# Surface coverage by hillocks on inversion domains

**Model and conventions.**

- A film of one polarity, the matrix, contains narrow columns of the opposite polarity, the inverted cores. In an N-polar GaN matrix the cores are Ga-polar.
- All cores start at the plane $z=0$, run along the film normal $z$, and have zero width until Problem 7.
- The matrix surface rises at the constant rate $v$, the core tips at $rv$ with $r>1$.
- Each core carries a circular cone. Its side keeps the angle $\theta$, measured **from the film plane**, with $0<\theta<\pi/2$.
- Where hillocks meet, the surface is the highest of the competing cones.
- The thickness $h$ is that of the matrix between hillocks. The coverage $f$ is a fraction of projected area.
- Core positions are independent and uniform over the film, with mean number $N$ per area.

## Problem 1. One hillock

The matrix has reached thickness $h$. Find the height of the hillock above the matrix, its base radius and its volume above the matrix level.

**Solution.** The matrix needs the time $t=h/v$. The tip then stands at $rvt=rh$, so its height above the matrix is

$$H=(r-1)h .$$

At distance $\rho$ from the core the cone has the height $z=rh-\rho\tan\theta$. It meets the matrix where $z=h$:

$$rh-R\tan\theta=h\quad\Rightarrow\quad R=\frac{(r-1)h}{\tan\theta}.$$

The volume above the matrix level follows from rings of area $2\pi\rho\,d\rho$:

$$V=\int_0^R 2\pi\rho\,(H-\rho\tan\theta)\,d\rho=\frac{\pi H^3}{3\tan^2\theta}.$$

The rate $v$ has dropped out. At given $h$ the shape depends on the ratio $r$ and on $\theta$. Height and radius grow as $h$, the base area as $h^2$, the volume as $h^3$.

## Problem 2. How the side and the base edge move

Find the growth rate of the cone side along its own normal, and the speed at which the base edge spreads over the matrix.

**Solution.** The side obeys $z=rvt-\rho\tan\theta$. At fixed $\rho$ it rises at $rv$. The side normal makes the angle $\theta$ with $z$, so the rate along the normal is

$$v_\mathrm{side}=rv\cos\theta .$$

This is the rate which the side must have if the tip speed and the angle both stay constant. It exceeds the matrix rate $v$ when $r\cos\theta>1$.

The base edge lies at $R=(r-1)vt/\tan\theta$, and therefore

$$\frac{dR}{dt}=\frac{(r-1)v}{\tan\theta}.$$

The small rate difference $(r-1)v$ is multiplied by $1/\tan\theta$. For $\theta<\pi/4$ the hillock spreads sideways faster than its tip gains on the matrix.

## Problem 3. Many cores at random

Find the expected fraction of the film covered by hillocks, with overlaps counted once.

**Solution.** Pick a point $P$ of the film. It is covered when at least one core lies within the distance $R$ of it. Cones that overlap do not alter this criterion, since the surface at $P$ is above the matrix level as soon as one cone is.

Take an area $A$ with $n=NA$ cores, and let $P$ lie farther than $R$ from its edge. One core misses the disc of radius $R$ around $P$ with probability $1-\pi R^2/A$. The cores are independent, so all of them miss it with probability

$$\left(1-\frac{\pi R^2}{A}\right)^{n}=\left(1-\frac{\pi NR^2}{n}\right)^{n}\;\longrightarrow\;e^{-\pi NR^2}\qquad(n\to\infty,\ N\ \text{fixed}).$$

This probability is the same for each point of the unbounded film, so it equals the expected uncovered fraction. With $R$ from Problem 1,

$$\boxed{\,f=1-\exp\!\left[-\frac{\pi N h^2(r-1)^2}{\tan^2\theta}\right]\,}$$

Write $k=\pi NR^2$ for the exponent. It is the summed base area of all hillocks per film area, and also the mean number of hillocks over a point.

**Bounds.** From $1-s\le e^{-s}\le 1$ for $s\ge0$ and $f=\int_0^k e^{-s}ds$,

$$k-\tfrac12k^2\le f\le k .$$

The sum of base areas is thus an upper bound, and it overstates the coverage by at most $k^2/2$.

## Problem 4. Coverage against thickness

Put $f$ in scaled form. Find the thickness for half coverage, the thickness at which coverage rises most steeply, and the response of $f$ to small relative changes of the inputs.

**Solution.** Define

$$h_c=\frac{\tan\theta}{(r-1)\sqrt{\pi N}},\qquad f=1-e^{-(h/h_c)^2}.$$

Setting $f=1/2$ gives $(h/h_c)^2=\ln2$, hence

$$h_{1/2}=h_c\sqrt{\ln 2}.$$

The second derivative is

$$\frac{d^2f}{dh^2}=\frac{2}{h_c^2}\left(1-\frac{2h^2}{h_c^2}\right)e^{-(h/h_c)^2}.$$

It changes from positive to negative at $h=h_c/\sqrt2$. There the coverage is $1-e^{-1/2}$, or 39.3 %, for every choice of $N$, $r$ and $\theta$ in the model.

Since $k\propto h^2(r-1)^2N/\tan^2\theta$,

$$\frac{\partial\ln f}{\partial\ln h}=\frac{\partial\ln f}{\partial\ln(r-1)}=\frac{2k}{e^k-1},\qquad
\frac{\partial\ln f}{\partial\ln N}=\frac{k}{e^k-1}.$$

For $k\to0$ these tend to 2 and 1. The relevant rate parameter is the excess $r-1$: doubling it has the same effect as doubling $h$.

## Problem 5. How many hillocks stand alone?

A hillock is isolated when its base overlaps no other base. Find the isolated fraction of hillocks.

**Solution.** Two discs of radius $R$ overlap when their centres are closer than $2R$. Fix one core. Each of the other $n-1$ cores avoids the disc of radius $2R$ around it with probability $1-4\pi R^2/A$. In the limit of Problem 3,

$$p_\mathrm{iso}=\lim_{n\to\infty}\left(1-\frac{4k}{n}\right)^{n-1}=e^{-4k}=(1-f)^4 .$$

The exponent is four times that of the uncovered area, because the excluded disc has twice the radius. Merging therefore affects a larger fraction of hillocks than the fraction of area they cover: $1-(1-f)^4>f$ for $0<f<1$.

## Problem 6. Mean extra height

Find the mean height of the surface above the matrix level, averaged over the film.

**Solution.** Let $D$ be the distance from a point to the nearest core. By the argument of Problem 3, the probability that $D<\rho$ is $1-e^{-\pi N\rho^2}$. The nearest core supplies the highest cone, since all tips have equal height. The extra height is

$$\zeta=\max(0,\;H-D\tan\theta).$$

For $0\le s<H$ the condition $\zeta>s$ means $D<(H-s)/\tan\theta$. The mean of a non-negative quantity is the integral of its exceedance probability. With $u=H-s$,

$$\langle\zeta\rangle=\int_0^H\left(1-e^{-\pi Nu^2/\tan^2\theta}\right)du
=H-\frac{\tan\theta}{2\sqrt N}\,\operatorname{erf}\!\left(\sqrt{\pi N}\,R\right).$$

The inequality $1-e^{-s}\le s$ under the integral gives

$$\langle\zeta\rangle\le\int_0^H\frac{\pi Nu^2}{\tan^2\theta}\,du=\frac{\pi NH^3}{3\tan^2\theta}=NV .$$

The bound $NV$ counts shared volume once for each hillock that contains it. The mean film thickness, hillocks included, is $h+\langle\zeta\rangle$.

## Problem 7. Hexagonal bases and cores of finite width

(a) Replace the cones by equally oriented regular hexagonal pyramids whose faces make the angle $\theta$ with the film plane. (b) Return to circular symmetry, but give each core a flat top of radius $a$. Find the coverage in both cases.

**Solution.** (a) The steepest descent on a face runs from the tip to the middle of a base edge. The distance from the centre to that edge is therefore $R=(r-1)h/\tan\theta$. The hexagon consists of 12 right triangles with the angle $\pi/6$ at the centre, so its area is

$$S=12\cdot\tfrac12R^2\tan\frac{\pi}{6}=2\sqrt3\,R^2 .$$

A point is covered when a core lies in the base shape reflected through that point. Reflection preserves area, and the limit of Problem 3 gives

$$f_\mathrm{hex}=1-e^{-NS}=1-e^{-2\sqrt3\,NR^2}.$$

The exponent is larger than that of the cones by the factor $2\sqrt3/\pi$, which is 1.10.

(b) The side now starts at $\rho=a$ and reaches the matrix at $\rho=a+R$. Hence

$$f_a=1-e^{-\pi N(a+R)^2}.$$

At $h=0$ this leaves $1-e^{-\pi Na^2}$, the area fraction of the cores themselves. For $a\to0$ it returns the boxed result.

## Problem 8. A thick N-polar film with slightly faster cores

An N-polar GaN film has a matrix thickness of 5000 nm, and its Ga-polar cores grow 5 % faster than the matrix. Take an assumed side angle of 5° and an assumed core density of 10⁶ cm⁻². Find the coverage, its sensitivity to the inputs, and the core density that keeps coverage at 1 %.

**Solution.** The angle and the density are model parameters, so the results below belong to the model film.

*Single hillock.* The tip stands $H=(r-1)h$ = 250 nm above the matrix. The base radius is $R=H/\tan\theta$ = 2860 nm, larger than $H$ by the factor $1/\tan\theta$ = 11.4. The side must grow along its normal at $r\cos\theta$ = 1.05 times the matrix rate.

*Coverage.* The exponent is $k=\pi NR^2$ = 0.257, and so

$$f=1-e^{-k}$$

amounts to **22.6 %**. The covered fraction exceeds the fractional rate excess of the cores. Summing the base areas without regard to overlap would give 25.7 %.

*Merging.* The isolated fraction is $e^{-4k}$, or 35.8 %. Fewer than half of the hillocks stand alone.

*Mean extra height.* Problem 6 gives $\langle\zeta\rangle$ = 19.8 nm, below the bound $NV$ = 21.4 nm.

*Thickness.* The scale is $h_c$ = 9870 nm, and half coverage is reached at $h_{1/2}$ = 8220 nm.

The matrix thickness $h$ is varied in the plot of the coverage $f$ for assumed side angles of 2.5°, 5° and 10°, with the rate excess held at 5 % and the core density at 10⁶ cm⁻². The shallower the side, the smaller the thickness at which half the film is covered.

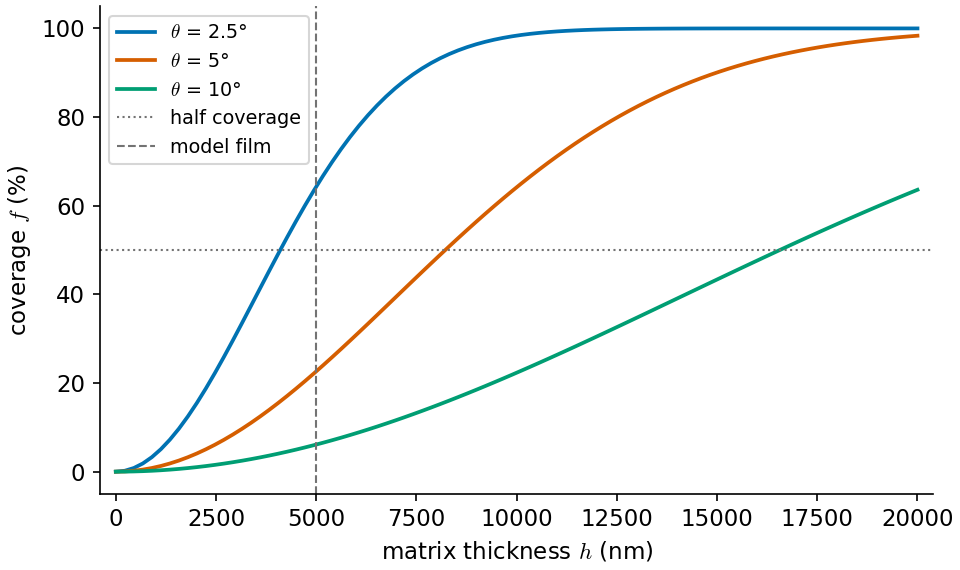

*Sensitivity.* The logarithmic derivative with respect to $h$ or to $r-1$ is $2k/(e^k-1)$ = 1.75. Larger changes are found from the full formula, with one input changed at a time:

| Case | Side angle | Rate excess | Coverage |
|---|---:|---:|---:|
| Reference | 5° | 5 % | 22.6 % |
| Shallower side, assumed | 2.5° | 5 % | 64.3 % |
| Steeper side, assumed | 10° | 5 % | 6.12 % |
| Faster core, assumed | 5° | 6 % | 30.9 % |

*Base shape and core width.* Hexagonal pyramids with the reference angle cover 24.6 %. Circular hillocks with an assumed flat-top radius of 100 nm cover 24.0 %.

*Allowed density.* Solving the boxed result for $N$ gives

$$N_\mathrm{max}=-\frac{\ln(1-f_\mathrm{max})}{\pi R^2}
=-\frac{\tan^2\theta\,\ln(1-f_\mathrm{max})}{\pi h^2(r-1)^2}.$$

For $f_\mathrm{max}$ = 1 % the density must not exceed 3.92 × 10⁴ cm⁻². At fixed allowed coverage $N_\mathrm{max}\propto h^{-2}$, so a film twice as thick tolerates one quarter of this density.